\section*{Question}

\textbf{Why should a Monte Carlo error bar know the ground-state energy, and can I recover the oscillator from my run?}

I have the summary of a variational Monte Carlo run for a one-dimensional harmonic oscillator. The numbers are made for an exercise and rounded as data are. With $\hbar$ and the mass set to 1, energies in a fixed unit and times in its inverse, the Hamiltonian and the trial function are
\begin{equation}
H=-\frac12\frac{d^2}{dx^2}+\frac12\omega^2x^2,\qquad \psi\propto e^{-ax^2/2},
\label{eq:model}
\end{equation}
and neither $\omega$ nor $a$ is given. One equilibrated walker follows the drift-diffusion process for $\psi$, without branching and without time-step bias. The local energy is recorded at intervals $\tau=0.01$, in $B=2000$ blocks of $m=50000$ records each. The summary reads:

\begin{center}
\begin{tabular}{ll}
mean of the local energy, $E_V$ & $0.653822$ \\
variance of the local energy, $v$ & $0.010143$ \\
sample standard deviation of the block means, $s$ & $0.00377$
\end{tabular}
\end{center}

The exercise claims that the squared error of the mean of $M$ records is $2(E_V-E_0)/(M\tau)$, where $E_0$ is the ground-state energy, and that this leads to run times proportional to $Z^{13/2}$ or $Z^{11/2}$ for atoms of atomic number $Z$. The walk is built from $\psi$ alone, so how can $E_0$ enter? How do I get $\omega$, $a$ and $E_0$, with error bars, from the three numbers? And what goes into the powers of $Z$?

\section*{Answer}

The operator that relaxes the walk differs from $H$ by the local energy. The time integral of the local-energy correlation is therefore the same sum as the second-order energy shift that leads from $E_V$ to $E_0$. In your oscillator the mean and the variance fix $\omega$ and leave two candidates for $a$, and the scatter of the blocks decides between them.

\subsection*{1. The integrated correlation}

Take $H=-\frac12\nabla^2+V$ in any number of dimensions and a positive, normalised trial function $\psi$. The local energy is $E_L=H\psi/\psi$, and the walk is
\begin{equation}
d\mathbf{x}=\nabla\ln\psi\,dt+d\mathbf{W},\qquad \langle dW_i\,dW_j\rangle=\delta_{ij}\,dt .
\end{equation}
Its stationary density is $\psi^2$, and angle brackets denote stationary averages. Define $E_V=\langle E_L\rangle$, $\delta E_L=E_L-E_V$ and $v=\langle\delta E_L^2\rangle$, assumed finite, together with
\begin{equation}
C(t)=\langle\delta E_L(0)\,\delta E_L(t)\rangle,\qquad I=\int_0^\infty C(t)\,dt .
\end{equation}
The integral $I$ is one-sided; the integral over all times is $2I$.

The expectation of a function $f$ a time $t$ after a given starting point is $e^{tL}f$, with the generator $L=\frac12\nabla^2+\nabla\ln\psi\cdot\nabla$. Expanding $\nabla^2(\psi f)$ by the product rule gives
\begin{equation}
\psi\,Lf=-K(\psi f),\qquad K=-\frac12\nabla^2+\frac{\nabla^2\psi}{2\psi}=H-E_L .
\end{equation}
Since $K\psi=0$ and $\psi$ is positive, $\psi$ is the ground state of $K$. Let the other eigenstates be $\phi_n$, with eigenvalues $\lambda_n\ge\lambda_1$, and assume a gap, $\lambda_1>0$; sums over $n$ include any continuum. Then
\begin{equation}
C(t)=\langle\psi|\delta E_L\,e^{-tK}\,\delta E_L|\psi\rangle=\sum_{n\ge1}w_ne^{-\lambda_nt},
\qquad I=\sum_{n\ge1}\frac{w_n}{\lambda_n},
\label{eq:spectral}
\end{equation}
where $w_n=|\langle\phi_n|\delta E_L|\psi\rangle|^2$. The ground state drops out of the sum because $\langle\delta E_L\rangle=0$.

Now consider $K+E_V+g\,\delta E_L$, which equals $H$ at $g=1$, and assume that its ground-state energy has a Rayleigh--Schr\"odinger expansion in $g$. The first-order term vanishes, again because $\langle\delta E_L\rangle=0$, and
\begin{equation}
E_0(g)=E_V-g^2\sum_{n\ge1}\frac{w_n}{\lambda_n}+O(g^3).
\end{equation}
The sum is the one in \eqref{eq:spectral}, so
\begin{equation}
I=E_V-E_0\qquad\text{to second order in }\delta E_L .
\label{eq:main}
\end{equation}

\subsection*{2. The error bar}

The mean of $M$ records spaced by $\tau$ has the variance
\begin{equation}
\epsilon^2=\frac1M\sum_{|k|<M}\Bigl(1-\frac{|k|}{M}\Bigr)C(|k|\tau).
\label{eq:finite}
\end{equation}
For a run of duration $T=M\tau$ with $\lambda_1T\gg1$, each exponential in \eqref{eq:spectral} gives a geometric series, and $\epsilon^2=M^{-1}\sum_nw_n\coth(\lambda_n\tau/2)$. The inequalities $1/y<\coth y<1/y+1$ for $y>0$, together with $\sum_nw_n=v$, give
\begin{equation}
\frac{2I}{M\tau}\le\epsilon^2\le\frac{2I}{M\tau}+\frac vM .
\label{eq:bounds}
\end{equation}
If also $\tau v\ll2I$, the two bounds merge, and
\begin{equation}
\epsilon^2\simeq\frac{2I}{M\tau}\simeq\frac{2(E_V-E_0)}{M\tau}.
\label{eq:error}
\end{equation}
The first step uses a long run and closely spaced records. The second uses the truncation in \eqref{eq:main}.

\subsection*{3. The oscillator in closed form}

For the model \eqref{eq:model}, the variable $z=\sqrt{2a}\,x$ has a standard normal distribution, and
\begin{equation}
E_L=\frac a2+bz^2,\qquad b=\frac{\omega^2-a^2}{4a},\qquad L=a\Bigl(\frac{d^2}{dz^2}-z\frac{d}{dz}\Bigr).
\end{equation}
The eigenfunctions of $L$ are the Hermite polynomials $\mathrm{He}_n(z)$, with eigenvalues $-na$. We need $\mathrm{He}_2=z^2-1$ and $\mathrm{He}_4=z^4-6z^2+3$. Orthogonality under the normal distribution gives
\begin{equation}
\langle \mathrm{He}_j(z(0))\,\mathrm{He}_n(z(t))\rangle=\delta_{jn}\,n!\,e^{-nat}.
\label{eq:hermite}
\end{equation}
Because $\delta E_L=b\,\mathrm{He}_2$, the correlation is a single exponential:
\begin{equation}
E_V=\frac a2+b,\qquad v=2b^2,\qquad C(t)=v\,e^{-2at},\qquad I=\frac{v}{2a}=\frac{b^2}{a}.
\label{eq:forward}
\end{equation}

The ground-state energy is $\omega/2$, and $\omega^2=a^2+4ab$. For $|4b|<a$ the binomial series gives
\begin{equation}
E_0=\frac12\sqrt{a^2+4ab}=\frac a2+b-\frac{b^2}{a}+\frac{2b^3}{a^2}-\dots
\end{equation}
The first two terms are $E_V$ and the third is $-I$, which confirms \eqref{eq:main}. Without any expansion, $E_V-E_0=(a-\omega)^2/(4a)$, and for $a\ne\omega$
\begin{equation}
\frac{I}{E_V-E_0}=\Bigl(\frac{a+\omega}{2a}\Bigr)^2 .
\label{eq:ratio}
\end{equation}
This ratio tends to 1 as $a\to\omega$. It exceeds 1 for $a<\omega$, so the estimate $E_V-I$ can lie below $E_0$ and is no variational bound.

\subsection*{4. Inverting your data}

The variance gives $b=\pm\sqrt{v/2}$, and the mean then gives $a=2(E_V-b)$. In $\omega^2=a(a+4b)=4(E_V-b)(E_V+b)$ the sign of $b$ cancels, so
\begin{equation}
\omega=\sqrt{4E_V^2-2v},\qquad a_\pm=2E_V\pm\sqrt{2v},\qquad a_+a_-=\omega^2 .
\label{eq:inverse}
\end{equation}
A Gaussian that is too narrow ($a_+$, with $b<0$) and one that is too wide ($a_-$, with $b>0$) thus share the same mean and variance. Your data give $\omega=1.29986$, $a_+=1.45007$ and $a_-=1.16522$.

The two candidates relax at different rates. By \eqref{eq:forward} they predict $I_+=0.00350$ and $I_-=0.00435$. The first step of \eqref{eq:error}, applied to one block of duration $T_b=m\tau=500$, gives the observed value
\begin{equation}
I_{\mathrm{obs}}=\frac12T_b\,s^2=0.00355.
\label{eq:Iobs}
\end{equation}
Treat the block means as independent Gaussian variables. Then $(B-1)s^2/\langle s^2\rangle$ follows a $\chi^2$ distribution with $B-1$ degrees of freedom and variance $2(B-1)$. The relative standard deviation of $I_{\mathrm{obs}}$ is therefore $\sqrt{2/(B-1)}$, or $3.2$ percent.

To check the conditions behind \eqref{eq:Iobs}, sum \eqref{eq:finite} over $m$ records with $C(t)=ve^{-2at}$:
\begin{equation}
\frac{T_b\langle s^2\rangle}{2I}=a\tau\left[\coth a\tau-\frac{1-e^{-2aT_b}}{2m\sinh^2a\tau}\right].
\end{equation}
This factor is $0.99938$ for $a_+$ and $0.99919$ for $a_-$. Both differ from 1 by less than a tenth of the relative statistical error, so we keep \eqref{eq:Iobs} as it stands.

Measured in the standard deviation that each candidate predicts, $I_{\mathrm{obs}}$ lies $0.5$ above $I_+$ and $5.8$ below $I_-$. The data select the narrow Gaussian, $a=a_+$, with $b=-0.07121$. Since $s$ was not used in \eqref{eq:inverse}, its agreement with $I_+$ is also a test of the model.

The integrated correlation $I=b^2/a$ is compared with the exact $E_V-E_0=(a-\omega)^2/(4a)$ in the figure, as $a$ varies at fixed $\omega=1.29986$. The curves merge near $a=\omega$, where both vanish, while $I$ is the larger for a Gaussian that is too wide and the smaller for one that is too narrow. The two candidates share $E_V-E_0=0.00389$ but differ in $I$, and the line $I_{\mathrm{obs}}$ meets the curve of $I$ close to $a_+$ and passes well below it at $a_-$.

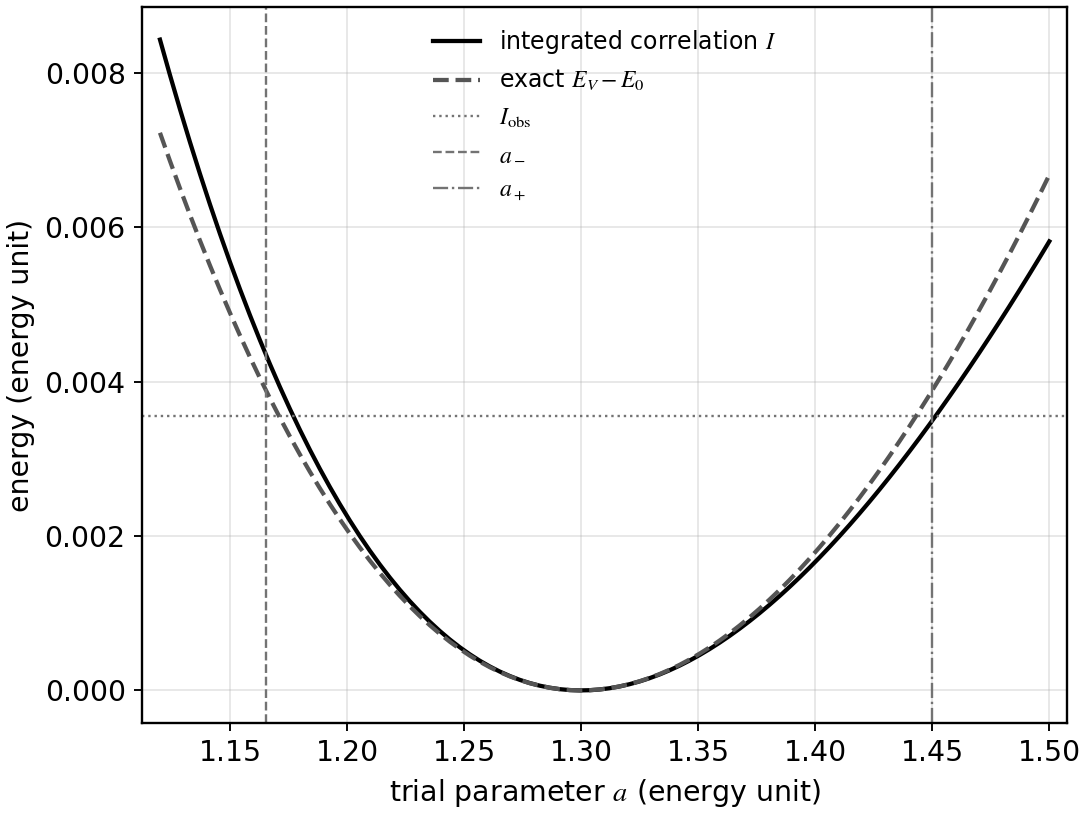

\subsection*{5. How the errors carry through}

The mean and the variance come from the same walk, so their covariance is needed. Let $h_n$ be the average of $\mathrm{He}_n$ over the run, which has $M=Bm$ records and duration $T=1.00 \times 10^{6}$. Equation \eqref{eq:hermite} and the first step of \eqref{eq:error}, applied to $\mathrm{He}_n$ with $a\tau\ll1\ll aT$, give
\begin{equation}
\langle h_2^2\rangle=\frac{2}{aT},\qquad \langle h_4^2\rangle=\frac{12}{aT},\qquad \langle h_2h_4\rangle=0 .
\label{eq:noise}
\end{equation}
Write $\Delta$ for the deviation of an estimate from its true value and $u$ for its standard deviation, and work to first order in the $h_n$. The identity $\mathrm{He}_2^2=\mathrm{He}_4+4\,\mathrm{He}_2+2$ gives
\begin{equation}
\Delta E_V=b\,h_2,\qquad \Delta v=b^2(h_4+4h_2),
\end{equation}
and hence
\begin{equation}
u(E_V)^2=\frac{2b^2}{aT},\qquad u(v)^2=\frac{44\,b^4}{aT},\qquad \langle\Delta E_V\,\Delta v\rangle=\frac{8b^3}{aT}.
\end{equation}
With the inferred parameters, $u(E_V)=0.000084$ and $u(v)=0.000028$. The correlation coefficient is $8\,\mathrm{sgn}(b)/\sqrt{88}=-0.853$.

Differentiating \eqref{eq:inverse} on the selected branch gives
\begin{equation}
\begin{aligned}
\Delta a&=2\Delta E_V-\frac{\Delta v}{2b}=-\frac b2\,h_4,\\
\Delta\omega&=\frac{4E_V\Delta E_V-\Delta v}{\omega}=\frac b\omega\,(2a\,h_2-b\,h_4),\\
\Delta(E_V-E_0)&=\Delta E_V-\frac{\Delta\omega}{2}=b\Bigl(1-\frac a\omega\Bigr)h_2+\frac{b^2}{2\omega}\,h_4 .
\end{aligned}
\label{eq:linear}
\end{equation}
Squaring and averaging with \eqref{eq:noise} yields
\begin{equation}
\begin{aligned}
u(a)^2&=\frac{3b^2}{aT},\\
u(\omega)^2&=\frac{b^2\,(8a^2+12b^2)}{\omega^2\,aT},\\
u(E_V-E_0)^2&=\frac{b^2}{aT}\left[2\Bigl(1-\frac a\omega\Bigr)^2+\frac{3b^2}{\omega^2}\right].
\end{aligned}
\end{equation}
The fluctuation $h_2$ cancels from $\Delta a$. Treating the errors of $E_V$ and $v$ as independent would replace the 3 in $u(a)^2$ by 19 and overstate $u(a)$ by a factor of $2.52$.

The inferred parameters, each with one standard deviation, are
\begin{equation}
\begin{aligned}
a&=1.45007\pm0.00010, &\qquad \omega&=1.29986\pm0.00019,\\
E_0&=0.64993\pm0.00009, &\qquad E_V-E_0&=0.003890\pm0.000011.
\end{aligned}
\end{equation}
Rounding changes $E_V$ and $v$ by at most half a unit in the last digit. By \eqref{eq:linear} this moves $a$ by at most $4.5 \times 10^{-6}$ and $\omega$ by at most $1.4 \times 10^{-6}$, in both cases less than a tenth of the statistical error.

The second-order relation \eqref{eq:main} estimates $E_V-E_0$ from the block scatter alone, as $0.00355\pm0.00011$. Its ratio to the value just inferred is $0.913\pm0.029$, in agreement with the $0.899$ of \eqref{eq:ratio}. At this detuning the truncation therefore underestimates $E_V-E_0$ by $10$ percent. Correspondingly, the formula in your exercise gives $\epsilon=0.000088$, while the blocks give $s/\sqrt B=0.000084$.

\subsection*{6. The powers of $Z$}

For a neutral atom use atomic units. An antisymmetric trial function has nodes, so apply the argument of Section 1 inside one nodal region, with wave functions vanishing on its boundary. Then $E_0$ means the lowest energy in that region, the fixed-node energy.

If one step costs a time $c$, equation \eqref{eq:error} gives the run time needed for a prescribed absolute error $\epsilon$:
\begin{equation}
t_{\mathrm{run}}=cM=\frac{2c\,(E_V-E_0)}{\epsilon^2\,\tau}.
\end{equation}
The dependence on $Z$ follows from three assumed scalings, which define a cost model:
\begin{itemize}
\item The cost per step is $c\propto Z^3$, the operation count for evaluating by elimination a determinant whose order is proportional to $Z$.
\item The trial functions have $E_V-E_0\propto Z^{3/2}$.
\item The step is either $\tau\propto Z^{-2}$ or $\tau\propto Z^{-1}$.
\end{itemize}
An orbital $e^{-Zr}$ has the length scale $1/Z$ and a drift of magnitude $Z$. The choice $\tau\propto Z^{-2}$ keeps the drift step $Z\tau$ and the diffusion step $\sqrt\tau$ at fixed fractions of that length. With $\tau\propto Z^{-1}$ these fractions grow as $Z$ and $Z^{1/2}$.

Adding the exponents at fixed $\epsilon$ gives
\begin{equation}
t_{\mathrm{run}}\propto
\begin{cases}
Z^{3+3/2+2}=Z^{13/2}, & \tau\propto Z^{-2},\\
Z^{3+3/2+1}=Z^{11/2}, & \tau\propto Z^{-1}.
\end{cases}
\end{equation}
In this model, doubling $Z$ multiplies the run time by $90.5$ or by $45.3$, respectively. Both laws rest on the three scalings, on the second-order relation \eqref{eq:main}, and on a walk without time-step bias that satisfies $\lambda_1T\gg1$ and $\tau v\ll2I$ at every $Z$ considered. If the last condition is dropped, the left inequality in \eqref{eq:bounds} still gives $M\ge2I/(\epsilon^2\tau)$, and the two laws become lower bounds on the run time.